Suppose a program gives you the spin-orbit coupling between two electron waves scattering off an atomic core, but not the potential inside it. One explanation is that a single radial function $\xi(r)$ multiplies $\mathbf L\cdot\mathbf S$ for every orbital angular momentum. The other is that p and d waves each have their own function $\xi_l(r)$. The curves below are evaluated for a model core with Gaussian functions and round parameters, not for a particular element. Both plane waves, with wavevectors $\mathbf K$ and $\mathbf K'$, lie in the $xy$ plane, so the coupling is $i\,b_z\sigma_z$, where $\sigma_z$ is the Pauli matrix.

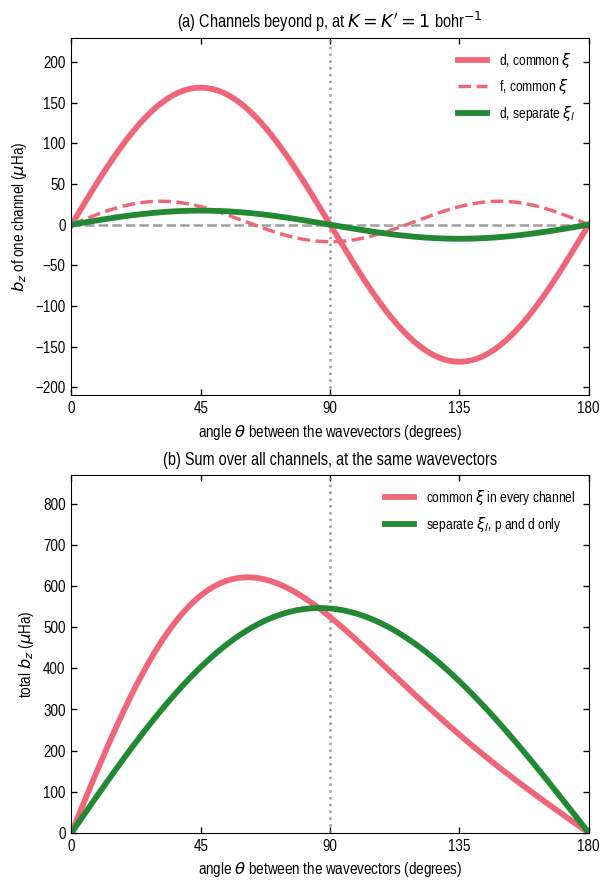

Start on the dotted line at 90°. In panel (a) both d curves pass through zero there. The p part is the same in both models, so the small gap between the two totals in panel (b) must come from channels beyond d. The dashed f curve shows its sign and size. A calculation at this angle alone would barely separate the explanations.

Away from 90° the totals do differ, and the salmon one leans to the left. But a separate d function with a larger amplitude would also make the green curve lean. A better test changes the wavevectors in a way that one explanation must answer with a fixed number.

**The change: lengthen both wavevectors from 1 to $\sqrt2$ bohr⁻¹, keeping the core and the normalization volume fixed.**

With a common $\xi(r)$, the coupling is the product of two factors:

$$b_z = KK'\sin\theta\; g(q),\qquad q=|\mathbf K-\mathbf K'|.$$

The function $g$ contains everything about the core, and it depends only on the distance between the wavevector tips. At present, 90° gives a right-angled triangle with $q=\sqrt2$ bohr⁻¹. After the change, 60° gives an equilateral triangle with the same $q$. So $g$ is unchanged, while $KK'\sin\theta$ grows from 1 to $2\sin60^\circ=\sqrt3$ bohr⁻².

**Prediction for the common function.** Read the salmon height on the dotted line in panel (b) and multiply it by 1.73. That is the new height at 60°, and it lies above the top edge of the present panel. For this Gaussian, the maximum should also move left, to about 47°.

**Prediction for the separate functions.** Here each channel has a radial integral that depends on the wavevector lengths but not on the angle. For the same model, lengthening the waves multiplies the p integral by 1.20 and the d integral by 2.56. The green height on the dotted line is pure p, so at 60° the p part becomes that height times $1.20\times\sin60^\circ=1.04$. The d part adds only about 38 μHa. The new green curve should therefore pass near 605 μHa at 60°, well inside the present frame. Its maximum should stay close to the right angle, at about 82°.

Two totals that nearly agree now would then be about 300 μHa apart. Most of that gap is the d channel, which is much stronger in the common model.

**The calculation to run.** Ask the program for two matrix elements and take their ratio:

| | Common $\xi$ | Separate $\xi_l$ of this model |
|---|---:|---:|
| $b_z(\sqrt2,\,60^\circ)\,/\,b_z(1,\,90^\circ)$ | 1.73 | 1.11 |

The two entries differ in kind. The 1.11 belongs to these particular Gaussians. The 1.73 is geometry and holds for any shape of a common $\xi(r)$, provided the coupling isn't zero. A clearly different ratio therefore rules out a common function without any fitting.

A ratio of 1.73 would be weaker evidence, since separate functions could be tuned to reproduce it at one value of $q$. In that case, test a second pair: 60° at length 1 and 41.4° at length $\sqrt2$, both with $q=1$ bohr⁻¹. A common function must now give $2\sin41.4^\circ/\sin60^\circ=1.53$. Each further pair with equal $q$ adds another condition that separate functions would have to meet by tuning, but that a common one meets automatically.